\section{Edge states of the finite dimerised chain}

\subsection{Model and statement}

The dimerised, or Su--Schrieffer--Heeger (SSH), chain consists of $N\ge1$ cells, each with two sites $A_n$ and $B_n$. Every site carries one orbital; the orbitals are orthonormal and have a common energy, which is taken as zero. A bond $v$ joins $A_n$ to $B_n$ within a cell, a bond $w$ joins $B_n$ to $A_{n+1}$, and the chain ends at $A_1$ and $B_N$. We take $v>0$ and $w>0$ and write $r=v/w$. For a single particle with amplitudes $\alpha_n$ on $A_n$ and $\beta_n$ on $B_n$, the Schr\"odinger equation reads
\begin{equation}\label{ssh:eom}
E\alpha_n=v\beta_n+w\beta_{n-1},\qquad
E\beta_n=v\alpha_n+w\alpha_{n+1},\qquad n=1,\dots,N,
\end{equation}
and the absence of bonds beyond the ends is expressed by
\begin{equation}\label{ssh:ends}
\beta_0=0,\qquad \alpha_{N+1}=0 .
\end{equation}

The same equations describe the nearest-neighbour model of a zigzag graphene ribbon. Take a honeycomb lattice of period $a$ along $x$, keep $N$ zigzag lines parallel to the $x$ axis, and give each nearest-neighbour bond the matrix element $-t$, with $t>0$. An $A$ site of line $n$ at position $x$ has two $B$ neighbours in its own line, at $x\pm a/2$, and one in line $n-1$, at $x$. A $B$ site has two $A$ neighbours in its own line and one in line $n+1$, placed in the same way. By Bloch's theorem the amplitudes on the two kinds of site can be written $\alpha_ne^{ikx}$ and $-\beta_ne^{ikx}$, with $|k|\le\pi/a$. The minus sign cancels that of the matrix element, and the two neighbours within a line contribute $e^{ika/2}+e^{-ika/2}$. At fixed $k$ the ribbon therefore obeys \eqref{ssh:eom} and \eqref{ssh:ends} with
\begin{equation}\label{ssh:map}
v=2t\cos\frac{ka}{2},\qquad w=t ,
\end{equation}
and $v>0$ for $|k|<\pi/a$. We reserve $k$ for the motion along the ribbon and write $q$ for the dimensionless wave number along the chain, that is, across the ribbon.

In an infinite chain, amplitudes proportional to $e^{iqn}$ give $E\alpha_n=(v+we^{-iq})\beta_n$ and $E\beta_n=(v+we^{iq})\alpha_n$, so that
\begin{equation}\label{ssh:disp}
E^2=v^2+w^2+2vw\cos q .
\end{equation}
Real $q$ fills the two bands $|w-v|\le|E|\le v+w$. An eigenstate of the finite chain whose energy lies in the gap between them, $|E|<|w-v|$, is called an \emph{edge state}.

The result to be derived has three parts. First, the $2N$ energies of the finite chain are given by \eqref{ssh:disp}, with both signs of $E$, where $q$ is a real or complex root of
\begin{equation}\label{ssh:quant}
F(q)\equiv\frac{v\sin[(N+1)q]+w\sin(Nq)}{\sin q}=0 .
\end{equation}
At $q=0$ and $q=\pi$ the quotient means its limit, and roots with the same $\cos q$ count as one. Second, there are two edge states, with energies $\pm E_0$, if
\begin{equation}\label{ssh:crit}
r<\frac{N}{N+1},
\end{equation}
and there are none otherwise. Third, at fixed $r<1$,
\begin{equation}\label{ssh:asym}
\lim_{N\to\infty}\frac{E_0}{E_{\mathrm{as}}}=1,\qquad
E_{\mathrm{as}}\equiv w\,(1-r^2)\,r^N .
\end{equation}

\subsection{First derivation: standing waves and boundary conditions}

\paragraph{Reduction to one sublattice.}
Zero is not an eigenvalue. Indeed, for $E=0$ the first of equations \eqref{ssh:eom}, started from $\beta_0=0$, makes every $\beta_n$ vanish, and the second, started from $\alpha_{N+1}=0$, does the same for every $\alpha_n$. We may therefore divide by $E$ and write $\alpha_n=(v\beta_n+w\beta_{n-1})/E$. This relation extends to $n=N+1$ if an auxiliary amplitude $\beta_{N+1}$ is defined by
\begin{equation}\label{ssh:right}
v\beta_{N+1}+w\beta_N=0 ,
\end{equation}
which is the condition $\alpha_{N+1}=0$ in another form. Substitution in the second of equations \eqref{ssh:eom} gives
\begin{equation}\label{ssh:rec}
vw\,(\beta_{n+1}+\beta_{n-1})=(E^2-v^2-w^2)\,\beta_n,\qquad n=1,\dots,N .
\end{equation}

For any $E$, let \eqref{ssh:disp} define $q$. The recurrence becomes $\beta_{n+1}+\beta_{n-1}=2\cos q\,\beta_n$, and its solution is fixed by $\beta_0$ and $\beta_1$. With $\beta_0=0$ it is the standing wave
\begin{equation}\label{ssh:wave}
\beta_n=\beta_1\,\frac{\sin nq}{\sin q},
\end{equation}
where $\beta_1\neq0$ because the state would otherwise vanish. Inserting \eqref{ssh:wave} in \eqref{ssh:right} gives $F(q)=0$, which is \eqref{ssh:quant}. Conversely, a root with $E^2>0$ yields an eigenstate for each sign of $E$, and the two differ by the sign of all the $\alpha_n$.

Since $E$ is real, so is $\cos q$, and it suffices to examine $0\le q\le\pi$, $q=i\kappa$ and $q=\pi+i\kappa$, with $\kappa>0$. For $q=i\kappa$ the function $F$ is a sum of two positive terms, and $F(0)=(N+1)v+Nw$ is positive as well. No level therefore lies at or beyond the outer band edges.

\paragraph{Real roots.}
At the points $q_j=j\pi/(N+1)$, $j=1,\dots,N$, the first sine in \eqref{ssh:quant} vanishes and $\sin(Nq_j)=(-1)^{j+1}\sin q_j$. Together with the limit at $q=\pi$ this gives
\begin{equation}\label{ssh:signs}
F(q_j)=(-1)^{j+1}w,\qquad F(\pi)=(-1)^N\,[(N+1)v-Nw].
\end{equation}
The alternating signs place a root in each of the $N-1$ intervals $(q_j,q_{j+1})$, whatever the value of $r$. If $r>N/(N+1)$, then $F(q_N)$ and $F(\pi)$ also have opposite signs, and there is an $N$th root between $q_N$ and $\pi$. These $N$ roots supply $2N$ distinct energies inside the bands, which exhaust the spectrum. If $r=N/(N+1)$, the last root is $q=\pi$. Its amplitudes are $\beta_n=(-1)^{n-1}n\beta_1$, and its energies lie on the inner band edges, $E=\pm(w-v)=\pm w/(N+1)$.

\paragraph{The complex root.}
Energies in the gap correspond to $\cos q<-1$, that is, to $q=\pi+i\kappa$. Since $\sin[n(\pi+i\kappa)]=(-1)^n\,i\sinh n\kappa$, the condition \eqref{ssh:quant} becomes
\begin{equation}\label{ssh:kappa}
r=f_N(\kappa),\qquad f_N(\kappa)\equiv\frac{\sinh N\kappa}{\sinh[(N+1)\kappa]} .
\end{equation}
The logarithmic derivative of $f_N$ is
\begin{equation}
\frac{d\ln f_N}{d\kappa}=\frac{g(N\kappa)-g\bigl((N+1)\kappa\bigr)}{\kappa},\qquad g(s)=s\coth s .
\end{equation}
It is negative, because $g'(s)=(\sinh2s-2s)/(2\sinh^2s)>0$ for $s>0$. Thus $f_N$ falls strictly from the limit $N/(N+1)$ at $\kappa\to0$ to zero at $\kappa\to\infty$. Equation \eqref{ssh:kappa} has one root if $r<N/(N+1)$ and none otherwise.

At this root \eqref{ssh:disp} factorises as $E^2=w^2(1-re^{\kappa})(1-re^{-\kappa})$, and \eqref{ssh:kappa} gives
\begin{equation}
1-re^{\pm\kappa}=\frac{e^{\mp N\kappa}\sinh\kappa}{\sinh[(N+1)\kappa]} .
\end{equation}
The product is positive, so the root yields two states in the gap, which proves the criterion \eqref{ssh:crit}. Their energies are $\pm E_0$, with
\begin{equation}\label{ssh:E0}
E_0=w\,\frac{\sinh\kappa}{\sinh[(N+1)\kappa]} .
\end{equation}

The amplitudes follow from \eqref{ssh:wave}, from $E\alpha_n=v\beta_n+w\beta_{n-1}$ and from the identity
\begin{equation}
\sinh N\kappa\,\sinh n\kappa-\sinh[(N+1)\kappa]\sinh[(n-1)\kappa]
=\sinh\kappa\,\sinh[(N+1-n)\kappa].
\end{equation}
For $E=\pm E_0$ they are
\begin{equation}\label{ssh:amp}
\alpha_n=\pm C(-1)^{n-1}\sinh[(N+1-n)\kappa],\qquad
\beta_n=C(-1)^{n-1}\sinh n\kappa ,
\end{equation}
with the normalisation
\begin{equation}
C^{-2}=2\sum_{n=1}^N\sinh^2n\kappa
=\frac{\sinh[(2N+1)\kappa]}{2\sinh\kappa}-N-\frac12 .
\end{equation}
Each state has half its weight on the $A$ sites, where the amplitude is largest at $A_1$, and half on the $B$ sites, where it is largest at $B_N$. Because $\sinh[(m-1)\kappa]<e^{-\kappa}\sinh m\kappa$ for $m\ge1$, each amplitude shrinks by more than a factor $e^{\kappa}$ per cell on going inward from its end.

\paragraph{Long chains.}
With $z=e^{-\kappa}$, equations \eqref{ssh:kappa} and \eqref{ssh:E0} take the form
\begin{equation}\label{ssh:z}
z-r=\frac{z^{2N+1}(1-z^2)}{1-z^{2N+2}},\qquad
E_0=w\,\frac{z^N(1-z^2)}{1-z^{2N+2}} .
\end{equation}
Fix $r<1$. To take the limit we need $z$ to stay away from 1 as $N$ grows. The identity
\begin{equation}
\sinh^2[(N+1)\kappa]-\sinh N\kappa\,\sinh[(N+2)\kappa]=\sinh^2\kappa
\end{equation}
shows that $f_{N+1}(\kappa)>f_N(\kappa)$, so the root $\kappa$ increases with $N$. Hence $z\le z_0<1$, where $z_0$ belongs to the shortest chain that satisfies \eqref{ssh:crit}. The first of equations \eqref{ssh:z} then gives $0<z-r<z_0^{2N+1}$. It follows that $N(z-r)\to0$ and $(z/r)^N\to1$, and the second equation yields \eqref{ssh:asym}.

The same equations give the leading correction. To first order $z-r=(1-r^2)r^{2N+1}$. In $E_0$ the factor $z^N$ then changes by the relative amount $N(1-r^2)r^{2N}$, the factor $1-z^2$ by $-2r^{2N+2}$, and the denominator contributes $+r^{2N+2}$. At fixed $r$ the sum of the three gives
\begin{equation}\label{ssh:corr}
\frac{E_0}{E_{\mathrm{as}}}=1+\bigl[N-(N+1)r^2\bigr]r^{2N}+O(N^2r^{4N}).
\end{equation}

\subsection{Second derivation: determinant, inertia and trace}

This derivation constructs no wave function. It obtains the spectrum from a determinant, the number of edge states from the signature of a quadratic form, and their energy from the trace of an inverse matrix.

\paragraph{Block form.}
List the $A$ sites first and the $B$ sites second. The Hamiltonian is then
\begin{equation}\label{ssh:block}
H=\begin{pmatrix}0&D\\ D^{\mathsf T}&0\end{pmatrix},\qquad
D_{nm}=v\,\delta_{nm}+w\,\delta_{n,m+1},
\end{equation}
where $D$ is a lower bidiagonal $N\times N$ matrix. Taking the Schur complement of the upper left block gives $\det(E-H)=\det(E^2-M)$ with $M=D^{\mathsf T}D$; here a number added to a matrix stands for that multiple of the identity. Since $\det D=v^N\neq0$, the matrix $M$ is positive definite, and each of its $N$ eigenvalues $E^2$ corresponds to a pair $\pm E$ of eigenvalues of $H$. Multiplying out,
\begin{equation}\label{ssh:M}
M=v^2+w^2+vw\,T-w^2P .
\end{equation}
Here $T$ has ones on the two diagonals next to the main one and zeros elsewhere, and $P$ has a single nonzero entry, $P_{NN}=1$. The last term arises because the last column of $D$ contains $v$ but no $w$.

\paragraph{The characteristic polynomial.}
Put $\xi=(E^2-v^2-w^2)/(2vw)$, so that $E^2-M=vw\,(2\xi-T+P/r)$. A determinant is linear in its last row, and therefore
\begin{equation}
\det(E^2-M)=(vw)^N\left[\Delta_N(\xi)+\frac1r\,\Delta_{N-1}(\xi)\right],
\end{equation}
where $\Delta_N$ is the determinant of the $N\times N$ matrix $2\xi-T$ and $\Delta_0=1$.

We evaluate $\Delta_N$ as a sum over permutations. A permutation that contributes moves no index by more than one step, so it consists of $m$ disjoint exchanges of neighbours and $N-2m$ fixed indices. Each exchange gives a factor $-1$, and each fixed index a factor $2\xi$. The number of such permutations is the number of ways to arrange $m$ pairs and $N-2m$ single indices in a row, which is $\binom{N-m}{m}$. Hence
\begin{equation}
\Delta_N(\xi)=\sum_{m=0}^{\lfloor N/2\rfloor}(-1)^m\binom{N-m}{m}(2\xi)^{N-2m}=U_N(\xi),
\end{equation}
the sum being the explicit form of the Chebyshev polynomial of the second kind. For real or complex $q$ this polynomial satisfies $U_N(\cos q)=\sin[(N+1)q]/\sin q$. The substitution $\xi=\cos q$ is equation \eqref{ssh:disp}, and it gives
\begin{equation}\label{ssh:char}
\det(E-H)=\frac{(vw)^N}{v}\,F(q).
\end{equation}
The zeros of $F$ are thus the eigenvalues, with their multiplicities, and the first part of the result is proved.

\paragraph{Counting the states in the gap.}
The number of pairs of edge states is the number of eigenvalues of $M$ below $(w-v)^2$. By \eqref{ssh:M} it is the number of negative eigenvalues of
\begin{equation}
K=\frac{M-(w-v)^2}{vw}=2+T-\frac{P}{r}.
\end{equation}
Gaussian elimination writes $K=L\,\mathrm{diag}(d_1,\dots,d_N)\,L^{\mathsf T}$, where $L$ is lower bidiagonal with ones on its diagonal and $L_{n+1,n}=1/d_n$. The first pivot is $d_1=K_{11}$, and the others follow from $d_n=K_{nn}-1/d_{n-1}$. All diagonal entries of $K$ equal 2 except the last, which is $2-1/r$. By induction,
\begin{equation}\label{ssh:pivots}
d_n=\frac{n+1}{n}\quad(n<N),\qquad d_N=\frac{N+1}{N}-\frac1r .
\end{equation}
Sylvester's law of inertia states that real symmetric matrices related by an invertible congruence have the same numbers of positive, zero and negative eigenvalues. The first $N-1$ pivots are positive, so at least $N-1$ eigenvalues of $M$ exceed $(w-v)^2$. The lowest eigenvalue lies below, at or above $(w-v)^2$ according as $d_N$ is negative, zero or positive. Since $d_N<0$ is equivalent to $r<N/(N+1)$, the chain has two edge states under the condition \eqref{ssh:crit} and none otherwise.

\paragraph{The energy from a sum rule.}
Let \eqref{ssh:crit} hold, and denote the positive eigenvalues of $H$ by $E_0,E_1,\dots,E_{N-1}$, with $E_0$ the one in the gap. The sum of their inverse squares is a trace,
\begin{equation}\label{ssh:S}
S=\sum_{j=0}^{N-1}\frac1{E_j^2}=\mathrm{tr}\,M^{-1}=\sum_{n,m}\bigl[(D^{-1})_{nm}\bigr]^2 .
\end{equation}
The triangular matrix $D$ is inverted by forward substitution:
\begin{equation}
(D^{-1})_{nm}=\frac1v\left(-\frac1r\right)^{n-m}\quad(n\ge m),
\end{equation}
and the entries with $n<m$ vanish. There are $N-l$ entries with $n-m=l$. Using
\begin{equation}
\sum_{l=0}^{N-1}(N-l)\,y^l=\frac{y^{N+1}-(N+1)y+N}{(y-1)^2}
\end{equation}
with $y=r^{-2}$, we find
\begin{equation}\label{ssh:sum}
S=\frac{1-\eta_-}{w^2(1-r^2)^2r^{2N}}=\frac{1-\eta_-}{E_{\mathrm{as}}^2},\qquad
\eta_-=(N+1-Nr^2)\,r^{2N}.
\end{equation}

By the count of pivots, each of the $N-1$ energies other than $E_0$ exceeds $w(1-r)$. Their share of the sum is therefore bounded:
\begin{equation}
0\le S-\frac1{E_0^2}\le\frac{N-1}{w^2(1-r)^2}.
\end{equation}
Multiplication by $E_{\mathrm{as}}^2$ turns the right-hand side into $(N-1)(1+r)^2r^{2N}$. Adding this to $\eta_-$ defines
\begin{equation}
\eta_+=\bigl[2N+2(N-1)r-r^2\bigr]r^{2N},
\end{equation}
and we obtain $1-\eta_+\le(E_{\mathrm{as}}/E_0)^2\le1-\eta_-$. Equivalently,
\begin{equation}\label{ssh:bounds}
\frac{E_{\mathrm{as}}}{\sqrt{1-\eta_-}}\le E_0\le\frac{E_{\mathrm{as}}}{\sqrt{1-\eta_+}},
\end{equation}
where the upper bound requires $\eta_+<1$. Since $0<\eta_-\le\eta_+<4Nr^{2N}$, the ratio $E_0/E_{\mathrm{as}}$ exceeds 1 and tends to 1 whenever $Nr^{2N}\to0$. This includes $N\to\infty$ at fixed $r<1$, which proves \eqref{ssh:asym}. It also includes $r\to0$ at fixed $N$.

\subsection{The result for the zigzag ribbon}

By \eqref{ssh:map} the ribbon has $r=2\cos(ka/2)$, and the criterion \eqref{ssh:crit} becomes
\begin{equation}\label{ssh:kc}
|k|>k_c,\qquad k_ca=2\arccos\frac{N}{2(N+1)} .
\end{equation}
The edge states occupy the fraction $1-k_ca/\pi$ of the Brillouin zone. This fraction increases with $N$ and tends to $1/3$, since $k_ca\to2\pi/3$. At fixed $k$ with $2\pi/3<|k|a<\pi$, their energies in a wide ribbon approach $\pm E_{\mathrm{as}}$ in the sense of \eqref{ssh:asym}, with
\begin{equation}
E_{\mathrm{as}}=t\left(1-4\cos^2\frac{ka}{2}\right)\left(2\cos\frac{ka}{2}\right)^{N}.
\end{equation}
Near the zone boundary put $\delta=\pi-|k|a$, so that $r=2\sin(\delta/2)$. The bounds \eqref{ssh:bounds} give $E_0/(t\delta^N)\to1$ as $\delta\to0$: the two edge bands meet there with a power equal to the number of zigzag lines. At $\delta=0$ the bond $v$ vanishes, and the chain separates into $N-1$ dimers with energies $\pm t$ and the two isolated sites $A_1$ and $B_N$ with energy zero.

As an example take a model ribbon of 10 lines with an assumed hopping energy $t$ of 3 eV. The threshold $k_ca/\pi$ is 0.700, and there the pair enters the gap at $|E|=t/(N+1)$, which is 273 meV. The table lists $\kappa$ and $E_0$ from \eqref{ssh:kappa} and \eqref{ssh:E0} of the first derivation, followed by the bounds \eqref{ssh:bounds} of the second and by $E_{\mathrm{as}}$. All energies are in meV and are those of the model.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$ka/\pi$ & $r$ & $\kappa$ & $E_0$ & lower bound & upper bound & $E_{\mathrm{as}}$\\
\hline
0.73 & 0.823 & 0.187 & 146.5 & 144.4 & 249.6 & 138.0\\
0.75 & 0.765 & 0.265 & 87.23 & 86.78 & 93.40 & 85.71\\
0.78 & 0.677 & 0.389 & 33.13 & 33.10 & 33.28 & 33.06\\
\hline
\end{tabular}
\end{center}

In each row $E_0$ lies between the bounds, and the interval between them narrows as $k$ moves toward the zone boundary.

The entry of the pair into the gap at the threshold \eqref{ssh:kc} and its approach to $E_{\mathrm{as}}$ are shown in the figure, which plots $E_0$, the inner band edge $w-v$, the lower bound in \eqref{ssh:bounds} and $E_{\mathrm{as}}$ on a logarithmic scale for $N=10$ and $t=3$ eV. The level leaves the band edge at $k_ca/\pi=0.700$ and falls steeply while the gap widens. Near the threshold $E_{\mathrm{as}}$ lies visibly below $E_0$ and the lower bound is the better estimate; toward the zone boundary both merge with the exact curve.

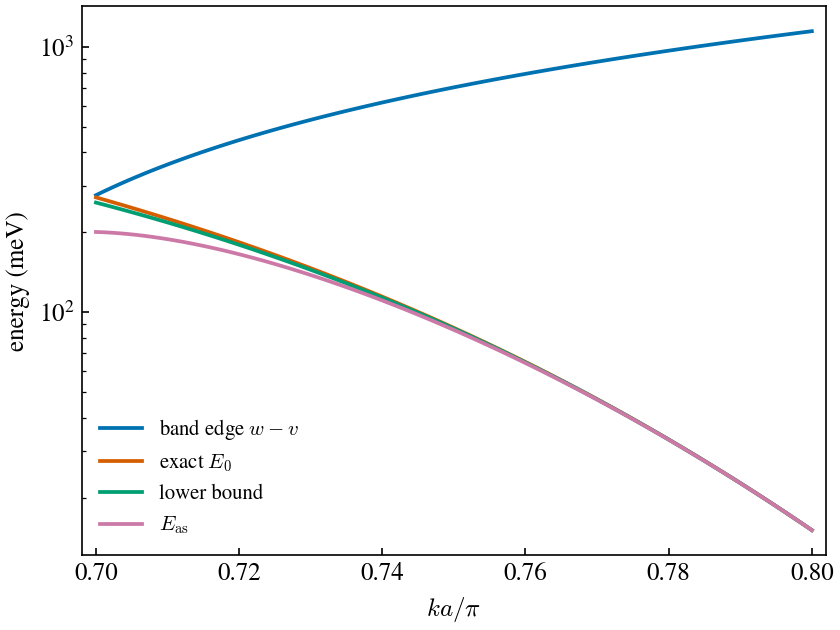

\subsection{What each route assumes}

\paragraph{Common premises.}
Both routes treat one particle in orthonormal orbitals of equal energy, with real positive bonds between nearest neighbours and no others. For the ribbon they also use translation symmetry along $x$ and the same $t$ on every bond, those at the edges included. Both take $N$ complete cells, so that the chain begins and ends with a bond $v$. The criterion \eqref{ssh:crit} depends on this termination: if $B_N$ is removed, the amplitudes $\alpha_n=(-r)^{n-1}$, $\beta_n=0$ solve the remaining equations with $E=0$ for every $r$.

\paragraph{The first route.}
The standing-wave method needs the bonds to be the same in every cell, because the form \eqref{ssh:wave} solves a recurrence with constant coefficients. The ends enter through the two conditions \eqref{ssh:ends}. The reality of $E$ confines $q$ to three lines in the complex plane, and $v>0$ permits the divisions by $E$ and by $vw$. Completeness of the standing waves is not an extra premise, since $\beta_0$ and $\beta_1$ determine the solution of the recurrence. The route delivers the amplitudes \eqref{ssh:amp} and the energy \eqref{ssh:E0} at any $N$ that satisfies \eqref{ssh:crit}, in terms of the root of \eqref{ssh:kappa}. Its expansion \eqref{ssh:corr} assumes that $r$ is held fixed as $N$ grows.

\paragraph{The second route.}
The matrix method needs the block form \eqref{ssh:block}, which expresses that all site energies are equal and that every bond joins an $A$ site to a $B$ site. It needs $M$ to be real and symmetric for Sylvester's law, and $v>0$ for the existence of $D^{-1}$. It makes no assumption about the shape of the states. Uniformity of the bonds enters when the determinant, the pivots and the trace are evaluated in closed form, whereas the sum rule \eqref{ssh:S} holds without it. For positive bonds $v_n$ within cell $n$ and $w_n$ between cells $n$ and $n+1$, forward substitution gives
\begin{equation}
(D^{-1})_{nm}=(-1)^{n-m}\,\frac{w_m\cdots w_{n-1}}{v_m\cdots v_n}\quad(n\ge m),
\end{equation}
with an empty product equal to 1, and the smallest positive energy is still at least $S^{-1/2}$. The upper bound in \eqref{ssh:bounds} needs in addition that the other $N-1$ positive levels lie above $w-v$, which the pivots \eqref{ssh:pivots} establish for the uniform chain.

\paragraph{The limit.}
The first route reaches \eqref{ssh:asym} at fixed $r<1$, and the second under the weaker premise $Nr^{2N}\to0$. The criterion \eqref{ssh:crit} by itself does not suffice. As $r$ rises to $N/(N+1)$, the root $\kappa$ tends to zero and $E_0$ tends to $w/(N+1)$, so that
\begin{equation}
\frac{E_{\mathrm{as}}}{E_0}\to\frac{2N+1}{N+1}\left(\frac{N}{N+1}\right)^N ,
\end{equation}
which tends to $2/e$ for large $N$. The convergence in \eqref{ssh:asym} is therefore not uniform over the interval $0<r<N/(N+1)$, while \eqref{ssh:kappa} and \eqref{ssh:E0} give the energy throughout that interval.